\paragraph{Comment 1. What is connected to the pixel node.}
An n-channel thin-film transistor joins a data line at the fixed potential $V_D$ to a pixel electrode at the potential $v(t)$. The capacitance between gate and pixel is $C_g$. All other capacitance of the pixel, $C_r$, ends on electrodes at fixed potentials. Both capacitances are constant, and
\begin{equation}
C=C_g+C_r,\qquad r=\frac{C_g}{C}<1 .
\end{equation}
The current $I$ counts positive when it flows from the data line into the pixel. It feeds both capacitors, so that
\begin{equation}
C_g\frac{d(v-V_G)}{dt}+C_r\frac{dv}{dt}=I
\quad\Longrightarrow\quad
C\frac{dv}{dt}=C_g\frac{dV_G}{dt}+I .
\label{node}
\end{equation}
The total capacitance $C$ therefore contains $C_g$ itself. The transistor enters through its conduction current alone: displacement current of the channel charge, leakage and subthreshold current are set to zero.

\paragraph{Comment 2. What the gate does.}
The gate falls from $V_H$ to $V_L$ at the constant rate $S>0$, so $dV_G/dt=-S$. With the threshold voltage $V_T$, define the overdrive relative to the data line and the pixel error as
\begin{equation}
u(t)=V_G(t)-V_T-V_D,\qquad \varepsilon(t)=v(t)-V_D .
\end{equation}
The ramp starts at $u=U=V_H-V_T-V_D>0$ with a fully charged pixel, $\varepsilon=0$. It ends below turn-off, $V_L<V_D+V_T$. For a p-channel transistor, reverse the signs of all voltages and currents. The equations keep their form, the gate edge rises, and the error is positive.

\paragraph{Comment 3. Where the linear resistor comes from.}
Take the gradual-channel model with constant mobility $\mu$, insulator capacitance per area $C_i$, channel width $W$, length $L$ and no contact resistance. At a point of channel potential $V$ the mobile charge per area has magnitude $C_i(V_G-V_T-V)$. The current is the same along the channel, so integration over its length gives, while both ends conduct,
\begin{equation}
I=k\int_v^{V_D}(V_G-V_T-V)\,dV
=\frac{k}{2}\left[(u-\varepsilon)^2-u^2\right],
\qquad k=\frac{\mu C_iW}{L}.
\end{equation}
Expansion of the square yields
\begin{equation}
I=-ku\varepsilon+\frac{k}{2}\varepsilon^2 .
\label{square}
\end{equation}
The small-error model keeps the first term. The transistor is then a conductance $ku$ that reaches zero at $u=0$, which defines turn-off in this model, and it stays off for $u<0$. Since $u$ itself goes to zero, the condition $|\varepsilon|\ll U$ does not by itself justify dropping the second term near turn-off. Comment 9 bounds the resulting error.

\paragraph{Comment 4. Why the quasi-static estimate cannot be used.}
With the linear current, equation (\ref{node}) becomes
\begin{equation}
C\frac{d\varepsilon}{dt}=-C_gS-ku\varepsilon .
\label{time}
\end{equation}
If the left side were set to zero, the error would be $-C_gS/(ku)$, which diverges at $u=0$. The storage term must stay. The relaxation time $C/(ku)$ equals the time $u/S$ left until turn-off when $u$ has the value
\begin{equation}
u_*=\sqrt{\frac{SC}{k}} .
\end{equation}
This voltage sets the scale on which the pixel ceases to follow the data line.

\paragraph{Comment 5. The change of variable and its sign.}
The overdrive falls steadily, $du/dt=-S$, and can replace time. Division of (\ref{time}) by $-SC$ gives
\begin{equation}
\frac{d\varepsilon}{du}=r+\frac{u}{u_*^2}\,\varepsilon .
\end{equation}
Multiply by $g(u)=e^{-u^2/(2u_*^2)}$. Because $g'=-ug/u_*^2$, the term with $\varepsilon$ is absorbed into a derivative:
\begin{equation}
\frac{d}{du}\left(\varepsilon g\right)=r\,g .
\label{exactder}
\end{equation}
Now integrate from $u=0$, the end of conduction, to $u=U$, its start. With $g(0)=1$ and $\varepsilon(U)=0$,
\begin{equation}
0-\varepsilon(0)=r\int_0^U e^{-u^2/(2u_*^2)}\,du .
\end{equation}
The minus sign of the error comes from the order of the limits: the start of the ramp is the upper limit in $u$.

\paragraph{Comment 6. From the integral to the error function.}
Substitute $s=u/(\sqrt2\,u_*)$ and use $\int_0^a e^{-s^2}ds=\frac{\sqrt\pi}{2}\,\mathrm{erf}(a)$:
\begin{equation}
\varepsilon(0)=-\frac{C_g}{C}\sqrt{\frac{\pi}{2}}\,u_*\,
\mathrm{erf}\!\left(\frac{U}{\sqrt2\,u_*}\right).
\end{equation}
Insertion of $u_*$ gives the error at turn-off,
\begin{equation}
\varepsilon_{\rm off}=-C_g\sqrt{\frac{\pi S}{2kC}}\;
\mathrm{erf}\!\left(U\sqrt{\frac{k}{2SC}}\right).
\label{result}
\end{equation}
If the pixel is not fully charged and starts with $\varepsilon(U)=\varepsilon_i$, the same integration of (\ref{exactder}) adds $\varepsilon_i\,e^{-U^2/(2u_*^2)}$ to this value.

\paragraph{Comment 7. The step that the slope cannot remove.}
For $u<0$ the model has $I=0$, and (\ref{node}) reduces to $C\,dv=C_g\,dV_G$. The gate still has to go from $V_D+V_T$ to $V_L$. The final error is therefore
\begin{equation}
\varepsilon_{\rm f}=\varepsilon_{\rm off}-\frac{C_g}{C}\left(V_D+V_T-V_L\right).
\label{total}
\end{equation}
The second term does not contain $S$. In the limit $S\to0$ the first term vanishes as $\sqrt S$ and the second one remains.

In the opposite limit $S\to\infty$, $\mathrm{erf}(a)\to 2a/\sqrt\pi$ for small $a$ turns (\ref{result}) into $-C_gU/C$. The sum is then the capacitive divider for the full swing, $-C_g(V_H-V_L)/C$. At finite $S$ the integrand $g$ lies below 1 for every $u>0$, so the magnitude of $\varepsilon_{\rm off}$ is smaller than $C_gU/C$. This difference is the kickback reduction. At each $u>0$, $g$ grows with $S$, so a slower edge gives a smaller error.

\paragraph{Comment 8. The reduced error depends on the data.}
Hold $V_H$, $V_L$ and $V_T$ fixed and change $V_D$. Then $dU/dV_D=-1$, and differentiation of the integral form of $\varepsilon_{\rm off}$ with respect to its upper limit gives
\begin{equation}
\frac{d\varepsilon_{\rm f}}{dV_D}
=-\frac{C_g}{C}\left[1-e^{-U^2/(2u_*^2)}\right].
\label{data}
\end{equation}
For an abrupt edge the bracket is zero, and one constant offset of the common electrode compensates all data levels. For a slow edge the bracket tends to 1. The error is smaller, but it now varies with the data voltage at a rate that approaches $C_g/C$.

\paragraph{Comment 9. A sufficient condition for the linear current.}
Restore the quadratic term of (\ref{square}). For $u\ge0$, (\ref{exactder}) becomes
\begin{equation}
\frac{d}{du}(\varepsilon g)=r\,g-\frac{\varepsilon^2 g}{2u_*^2}.
\label{riccati}
\end{equation}
The error is negative after the start: wherever $\varepsilon=0$, its slope in $u$ is $r>0$, so with falling $u$ it can cross zero downwards but not upwards. Integration of (\ref{riccati}) from $u$ to $U$, with the quadratic term omitted, gives an upper bound on the magnitude. Since $s^2-u^2\ge(s-u)^2$ for $s\ge u\ge0$,
\begin{equation}
|\varepsilon(u)|\le r\int_u^U e^{-(s^2-u^2)/(2u_*^2)}ds
\le r\,u_*\sqrt{\frac{\pi}{2}}\equiv E .
\end{equation}
Integration from 0 to $U$ with the quadratic term kept shows that this term raises $\varepsilon(0)$ by
\begin{equation}
\delta_1=\frac{1}{2u_*^2}\int_0^U\varepsilon^2g\,du
\le\frac{E^2}{2u_*^2}\,u_*\sqrt{\frac{\pi}{2}}=\frac{\pi r}{4}\,E .
\end{equation}

A second correction follows because the pixel lies below the data line and still acts as a source at $u=0$. Let $w=u-\varepsilon=V_G-V_T-v$ be the overdrive at the pixel end. For $u<0<w$ the data end is pinched off and $I=kw^2/2$. Hence
\begin{equation}
\frac{d\varepsilon}{du}=r-\frac{w^2}{2u_*^2},\qquad
\frac{dw}{du}=1-r+\frac{w^2}{2u_*^2}\ge1-r .
\end{equation}
This stage starts at $w=|\varepsilon(0)|\le E$, so $w$ reaches zero by the time $u$ has fallen to $-E/(1-r)$. Let the ramp extend at least that far, $V_D+V_T-V_L\ge E/(1-r)$. Conduction then ends at $w=0$ within the ramp, and the extra current raises the pixel by
\begin{equation}
\delta_2=\int\frac{w^2}{2u_*^2}\,du
\le\int_0^E\frac{w^2\,dw}{2u_*^2(1-r)}
=\frac{\pi r^2}{12(1-r)}\,E .
\end{equation}
The displacement term is the same in both models, so the two corrections add in the final error:
\begin{equation}
0\le\delta_1+\delta_2\le
E\left[\frac{\pi r}{4}+\frac{\pi r^2}{12(1-r)}\right].
\label{bound}
\end{equation}
The linear formula overstates the magnitude of the kickback, and the bound relative to $E$ depends on $C_g/C$ alone. Small $C_g/C$ is thus sufficient for the corrections to be small relative to $E$.

\paragraph{Comment 10. Numbers for an organic pixel with a wide printed overlap.}
Consider a model n-channel organic transistor. Its assumed parameters are the mobility $\mu=$ 0.5~cm$^2$/(V\,s), the insulator capacitance $C_i=$ 10~nF/cm$^2$, the threshold $V_T=$ 2~V, the channel width $W=$ 100~$\mu$m and the channel length $L=$ 5~$\mu$m. The printed gate overlaps the pixel-side electrode over an assumed length $\ell=$ 40~$\mu$m, and the rest of the pixel has an assumed capacitance $C_r=$ 3.6~pF. The overlap is a parallel-plate capacitor without fringe field, so
\begin{equation}
C_g=C_iW\ell .
\end{equation}
This gives $C_g=$ 0.400~pF, $C=$ 4~pF and $r=$ 0.100. The transconductance parameter is $k=$ 100~nA/V$^2$. The plate capacitance $C_iWL$ of the channel, whose displacement current Comment 1 leaves out, is $L/\ell=$ 0.125 times $C_g$.

The gate falls from $V_H=$ 27~V to $V_L=$ 2~V at $S=$ 0.3~V/$\mu$s, which takes 83.3~$\mu$s, and the data line is at $V_D=$ 8~V. Then $U=$ 17~V and $u_*=$ 3.46~V. The argument of the error function is 3.47.

From (\ref{result}), the pixel has dropped by 0.434~V at turn-off. The remaining gate swing adds a drop of 0.800~V, and (\ref{total}) gives a total of 1.23~V. An abrupt edge between the same gate levels gives 2.50~V. The slow edge thus removes 50.6\% of the kickback in this model.

After $u=0$ the gate falls by a further 8~V, which exceeds $E/(1-r)=$ 0.482~V, so (\ref{bound}) applies. By this bound, the full square-law current lowers the calculated total drop by at most 35.4~mV. The price of the reduction follows from (\ref{data}): at this operating point the final error changes by 0.100~V per volt of data, in the negative direction for rising $V_D$.

A slower gate edge lowers the kickback at every data voltage but spreads the levels apart: the three curves meet near the abrupt-edge drop of 2.50 V at large $S$ and separate towards their own slope-independent steps at small $S$. Plotted is the total drop $-\varepsilon_{\rm f}$ of the linear-current model, equation (\ref{total}), against $S$ for three values of $V_D$, with the gate levels $V_H=$ 27~V and $V_L=$ 2~V and the transistor and pixel parameters above held fixed.

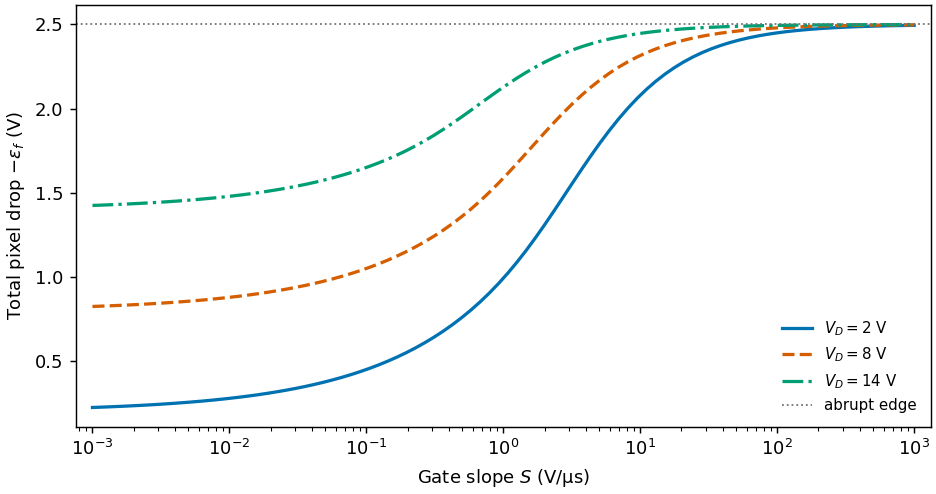

